\section*{Crossover from repeated-activation to long-open-row disturbance}

\subsection*{Question}

One row of a DRAM array, the aggressor, is opened and closed periodically. In each cycle it is open for a time $t_{\mathrm{on}}>0$ and closed for a time $t_{\mathrm{off}}>0$. A cell in a neighbouring row, the victim, stores the high level and loses charge through the disturbance. The following premises hold.

\begin{enumerate}
\item The victim cell is a linear capacitor $C_s$ whose plate stays at the constant potential $V_{\mathrm{pl}}$. Its storage node starts at the potential $V_1$. The victim row is neither read nor restored while the cycles are being counted.
\item Each activation of the aggressor removes a mean charge $q_h>0$ from the storage node. This charge depends neither on $t_{\mathrm{on}}$ and $t_{\mathrm{off}}$ nor on the charge already lost.
\item While the aggressor is open, a constant mean current $I_p>0$ removes further charge. This current is zero while the aggressor is closed. All other charge loss is set to zero.
\item The victim is read after a whole number of cycles. Its storage node is then connected to a bit line of linear capacitance $C_B$ to ground, precharged to $V_b<V_1$. The total charge on the two connected nodes is conserved. The read is correct if the bit line rises by more than a required signal $V_m>0$, and it fails otherwise.
\item The failure criterion is applied to the mean charge loss.
\end{enumerate}

Charges removed are counted as positive. Find:
\begin{enumerate}
\item[(a)] the critical charge loss $Q_c$ at which the read fails;
\item[(b)] the threshold number of activations $N_{\mathrm{th}}$;
\item[(c)] the two limiting laws for $N_{\mathrm{th}}(t_{\mathrm{on}})$, the logarithmic slope and the crossover time;
\item[(d)] the width of the transition between the two laws;
\item[(e)] the condition under which the total time to failure falls with $t_{\mathrm{on}}$ at fixed $t_{\mathrm{off}}$;
\item[(f)] the corresponding statement at fixed cycle period;
\item[(g)] the numbers for a model cell whose aggressor stays open for one refresh interval.
\end{enumerate}

\subsection*{Solution (a): critical charge}

After a loss $Q$ the potential of the storage node is $V_1-Q/C_s$, because the capacitor is linear and its plate potential is fixed. Let $V_f$ be the common potential after connection to the bit line. Conservation of charge on the two nodes gives
\begin{equation}
C_s\left(V_1-\frac{Q}{C_s}-V_{\mathrm{pl}}\right)+C_BV_b
=C_s\left(V_f-V_{\mathrm{pl}}\right)+C_BV_f .
\label{eq:share}
\end{equation}
The term $-C_sV_{\mathrm{pl}}$ stands on both sides and cancels. Subtracting $(C_s+C_B)V_b$ from both sides and dividing by $C_s+C_B$ yields the bit-line signal
\begin{equation}
V_f-V_b=\frac{C_s(V_1-V_b)-Q}{C_s+C_B}.
\label{eq:signal}
\end{equation}
The signal falls linearly with $Q$. The read fails when it is no larger than $V_m$, that is, when $Q\ge Q_c$ with
\begin{equation}
Q_c=C_s(V_1-V_b)-(C_s+C_B)V_m .
\label{eq:Qc}
\end{equation}
The undisturbed cell is read correctly if and only if $Q_c>0$. This is assumed from here on.

\subsection*{Solution (b): threshold number of activations}

The charge removed in one cycle is the fixed part plus the time integral of the current. The current flows during the open phase alone, so
\begin{equation}
q_{\mathrm{cyc}}=q_h+\int_0^{t_{\mathrm{on}}}I_p\,dt
=q_h+I_pt_{\mathrm{on}} .
\label{eq:qcyc}
\end{equation}
By premises 2 and 3 this amount is the same in every cycle. The loss after $n$ cycles is therefore
\begin{equation}
Q(n)=\sum_{k=1}^{n}q_{\mathrm{cyc}}=n\left(q_h+I_pt_{\mathrm{on}}\right).
\label{eq:Qn}
\end{equation}
Setting $Q(n)=Q_c$ and treating $n$ as a real number defines the threshold
\begin{equation}
N_{\mathrm{th}}=\frac{Q_c}{q_h+I_pt_{\mathrm{on}}} .
\label{eq:Nth}
\end{equation}
The number of complete cycles that first produces a failure is the smallest integer $n_f$ with $n_f\ge N_{\mathrm{th}}$. Hence
\begin{equation}
N_{\mathrm{th}}\le n_f<N_{\mathrm{th}}+1 ,
\label{eq:ceil}
\end{equation}
and the relative excess of $n_f$ over $N_{\mathrm{th}}$ is below $1/N_{\mathrm{th}}$. The slopes and derivatives below refer to the smooth function $N_{\mathrm{th}}$.

\subsection*{Solution (c): limiting laws and crossover}

Define
\begin{equation}
t_x=\frac{q_h}{I_p},\qquad x=\frac{t_{\mathrm{on}}}{t_x},\qquad N_0=\frac{Q_c}{q_h}.
\label{eq:defs}
\end{equation}
Taking $q_h$ out of the denominator of \eqref{eq:Nth} gives
\begin{equation}
N_{\mathrm{th}}=\frac{N_0}{1+x}.
\label{eq:scaled}
\end{equation}
For $x\ll1$ the denominator tends to 1, and for $x\gg1$ it is dominated by $x$. The two limiting laws are
\begin{equation}
N_{\mathrm{th}}\to N_0\quad(t_{\mathrm{on}}\ll t_x),\qquad
N_{\mathrm{th}}\to\frac{N_0}{x}=\frac{Q_c}{I_pt_{\mathrm{on}}}\quad(t_{\mathrm{on}}\gg t_x).
\label{eq:limits}
\end{equation}
In the first, the number of activations decides the failure. In the second, the accumulated open time decides it, since $N_{\mathrm{th}}t_{\mathrm{on}}$ tends to the constant $Q_c/I_p$.

The logarithmic slope follows from $\ln N_{\mathrm{th}}=\ln N_0-\ln(1+x)$. Because $t_x$ is constant, $d\ln t_{\mathrm{on}}=d\ln x=dx/x$, and so
\begin{equation}
s=\frac{d\ln N_{\mathrm{th}}}{d\ln t_{\mathrm{on}}}
=-\frac{x}{1+x}
=-\frac{I_pt_{\mathrm{on}}}{q_h+I_pt_{\mathrm{on}}} .
\label{eq:slope}
\end{equation}
The slope tends to 0 for $x\to0$ and to $-1$ for $x\to\infty$. Its magnitude equals the share of the charge per cycle that is removed by the open-row current.

The limiting laws intersect where $N_0=N_0/x$, hence at $x=1$, or $t_{\mathrm{on}}=t_x=q_h/I_p$. At this point the two contributions to \eqref{eq:qcyc} are equal, $N_{\mathrm{th}}=N_0/2$ and $s=-1/2$. The crossover time does not contain $Q_c$. Changing the sensing requirement therefore shifts the curve $\ln N_{\mathrm{th}}$ vertically and leaves the crossover in place.

\subsection*{Solution (d): width of the transition}

The relative deviations of $N_{\mathrm{th}}$ from its two limiting laws are
\begin{equation}
1-\frac{N_{\mathrm{th}}}{N_0}=\frac{x}{1+x},\qquad
1-\frac{N_{\mathrm{th}}}{N_0/x}=\frac{1}{1+x}.
\label{eq:dev}
\end{equation}
Choose a tolerance $\delta$ with $0<\delta<1/2$. The first deviation is at most $\delta$ if $x\le\delta(1+x)$, and the second if $1\le\delta(1+x)$. Solving both for $x$ gives
\begin{equation}
\frac{t_{\mathrm{on}}}{t_x}\le\frac{\delta}{1-\delta}\quad\text{(flat law)},\qquad
\frac{t_{\mathrm{on}}}{t_x}\ge\frac{1-\delta}{\delta}\quad\text{(inverse law)} .
\label{eq:width}
\end{equation}
The two bounds are reciprocal, so the transition is symmetric about $t_x$ on a logarithmic time axis. For $\delta=1/10$ it extends from $t_x/9$ to $9t_x$. By \eqref{eq:slope} the deviations in \eqref{eq:dev} equal $-s$ and $1+s$. The same bounds therefore state when the slope lies within $\delta$ of 0 or of $-1$.

\subsection*{Solution (e): time to failure at fixed closed time}

Each cycle lasts $t_{\mathrm{on}}+t_{\mathrm{off}}$. The total time to failure belonging to the smooth threshold is
\begin{equation}
T=N_{\mathrm{th}}\left(t_{\mathrm{on}}+t_{\mathrm{off}}\right)
=Q_c\,\frac{t_{\mathrm{on}}+t_{\mathrm{off}}}{q_h+I_pt_{\mathrm{on}}} .
\label{eq:T}
\end{equation}
An increase of $t_{\mathrm{on}}$ lowers the number of cycles and lengthens each of them. The quotient rule at fixed $t_{\mathrm{off}}$ decides between the two effects:
\begin{align}
\frac{\partial T}{\partial t_{\mathrm{on}}}
&=Q_c\,\frac{(q_h+I_pt_{\mathrm{on}})-I_p(t_{\mathrm{on}}+t_{\mathrm{off}})}{(q_h+I_pt_{\mathrm{on}})^2}\nonumber\\
&=Q_c\,\frac{q_h-I_pt_{\mathrm{off}}}{(q_h+I_pt_{\mathrm{on}})^2} .
\label{eq:dT}
\end{align}
The terms $I_pt_{\mathrm{on}}$ cancel in the numerator, so the sign of the derivative is the same for every $t_{\mathrm{on}}$. Since $Q_c$ and the denominator are positive,
\begin{equation}
\frac{\partial T}{\partial t_{\mathrm{on}}}<0
\quad\Longleftrightarrow\quad
I_pt_{\mathrm{off}}>q_h
\quad\Longleftrightarrow\quad
t_{\mathrm{off}}>t_x .
\label{eq:cond}
\end{equation}
For $t_{\mathrm{off}}<t_x$ the time to failure rises with $t_{\mathrm{on}}$, although the number of activations falls. For $t_{\mathrm{off}}=t_x$ it is independent of $t_{\mathrm{on}}$.

The condition can be checked through the mean disturbance current $\bar J=q_{\mathrm{cyc}}/(t_{\mathrm{on}}+t_{\mathrm{off}})$, for which $T=Q_c/\bar J$. With the open fraction $w=t_{\mathrm{on}}/(t_{\mathrm{on}}+t_{\mathrm{off}})$ it reads
\begin{equation}
\bar J=(1-w)\,\frac{q_h}{t_{\mathrm{off}}}+w\,I_p .
\label{eq:J}
\end{equation}
This is a weighted mean of $q_h/t_{\mathrm{off}}$ and $I_p$. At fixed $t_{\mathrm{off}}$ a longer open time raises $w$ and moves $\bar J$ towards $I_p$. The mean current thus grows, and $T$ falls, exactly when $I_p>q_h/t_{\mathrm{off}}$, in agreement with \eqref{eq:cond}. The end values are
\begin{equation}
T\to\frac{Q_ct_{\mathrm{off}}}{q_h}\quad(t_{\mathrm{on}}\to0),\qquad
T\to\frac{Q_c}{I_p}\quad(t_{\mathrm{on}}\to\infty).
\label{eq:Tends}
\end{equation}

For two open times $t_1<t_2$ at the same $t_{\mathrm{off}}$, subtraction of the two values of \eqref{eq:T} over a common denominator gives
\begin{equation}
T(t_2)-T(t_1)=
\frac{Q_c\,(t_2-t_1)\,(q_h-I_pt_{\mathrm{off}})}{(q_h+I_pt_1)(q_h+I_pt_2)} .
\label{eq:diff}
\end{equation}
The time at which the last required cycle ends is $T_f=n_f(t_{\mathrm{on}}+t_{\mathrm{off}})$. Multiplying \eqref{eq:ceil} by the period shows that
\begin{equation}
T\le T_f<T+t_{\mathrm{on}}+t_{\mathrm{off}} .
\label{eq:Tf}
\end{equation}
The order of two values of $T$ thus carries over to $T_f$ if the smaller $T$ plus its own period is still below the larger $T$.

\subsection*{Solution (f): fixed cycle period}

Now let the period $P=t_{\mathrm{on}}+t_{\mathrm{off}}$ be fixed, with $0<t_{\mathrm{on}}<P$. A longer open time then shortens the closed time by the same amount. From $T=PN_{\mathrm{th}}$,
\begin{equation}
\left(\frac{\partial T}{\partial t_{\mathrm{on}}}\right)_{P}
=-\frac{PQ_cI_p}{(q_h+I_pt_{\mathrm{on}})^2}<0 .
\label{eq:fixedP}
\end{equation}
At fixed period the time to failure falls with $t_{\mathrm{on}}$ without any further condition. The condition $I_pt_{\mathrm{off}}>q_h$ belongs to the comparison at fixed closed time.

\subsection*{Solution (g): numerical illustration}

The refresh interval is the spacing of successive refresh commands. The aggressor stays open for one such interval, $t_{\mathrm{on}}=7.8\,\mu\mathrm{s}$. All other parameters are assumed values of a model cell, and the results are those of the model.

\paragraph{Critical charge.} The assumed values are $C_s=10$ fF, $C_B=50$ fF, $V_1=1.1$ V, $V_b=0.55$ V and $V_m=50$ mV. Equation \eqref{eq:Qc} gives $Q_c=2.50$ fC.

\paragraph{Crossover.} Each activation is assumed to remove on average 0.3 elementary charges, and the assumed open-row current is $I_p=0.1$ pA. A value of $q_h$ below one elementary charge is admissible because $q_h$ is a mean over many activations. Equation \eqref{eq:defs} gives $t_x=481$ ns and $N_0=52.0$ thousand activations.

\paragraph{Threshold at one refresh interval.} The open time corresponds to $x=16.2$. During one opening the current removes 4.87 elementary charges, so the whole cycle removes 5.17. Equation \eqref{eq:Nth} gives $N_{\mathrm{th}}=3.019$ thousand, and the first failure occurs after $n_f=3020$ complete cycles. The logarithmic slope is $s=-0.942$. Since $x>9$, the threshold lies within one tenth of the inverse law.

The full threshold \eqref{eq:Nth} is compared in the figure with its two limiting laws \eqref{eq:limits} as a function of $t_{\mathrm{on}}$, with $Q_c=2.50$ fC, $I_p=0.1$ pA and 0.3 elementary charges per activation held fixed. The threshold follows the flat law at short open times and approaches the inverse law at long ones. At $t_x$, where the two laws intersect, it lies at half their common value.

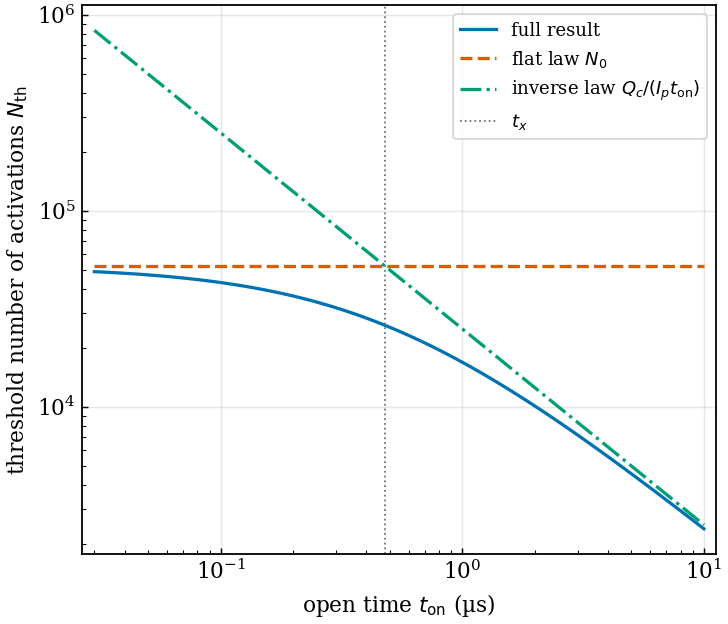

\paragraph{Time to failure.} The result is compared with an assumed short open time of 35 ns, for two assumed closed times of 15 ns and 1 $\mu$s. Equation \eqref{eq:T} gives:

\begin{center}
\begin{tabular}{cccc}
$t_{\mathrm{on}}$ & $t_{\mathrm{off}}$ & $N_{\mathrm{th}}$ (thousands) & $T$ (ms)\\
\hline
35 ns & 15 ns & 48.48 & 2.42\\
7.8 $\mu$s & 15 ns & 3.019 & 23.6\\
35 ns & 1 $\mu$s & 48.48 & 50.2\\
7.8 $\mu$s & 1 $\mu$s & 3.019 & 26.6
\end{tabular}
\end{center}

The shorter closed time is below $t_x$, and the long opening delays the failure. The longer closed time is above $t_x$, and the long opening hastens it. Both pairs satisfy the criterion stated after \eqref{eq:Tf}, so the order also holds for complete cycles. For long openings both cases tend to the common value $Q_c/I_p=25$ ms.

Premise 1 requires that the last cycle end before the victim is restored. With an assumed time of 64 ms between restorations of the same row, the upper bound in \eqref{eq:Tf} lies below this time in all four cases.

\paragraph{Result.} Under the stated premises,
\begin{equation}
N_{\mathrm{th}}=\frac{Q_c}{q_h+I_pt_{\mathrm{on}}},\qquad
t_x=\frac{q_h}{I_p},\qquad
\left(\frac{\partial T}{\partial t_{\mathrm{on}}}\right)_{t_{\mathrm{off}}}<0
\Longleftrightarrow I_pt_{\mathrm{off}}>q_h .
\end{equation}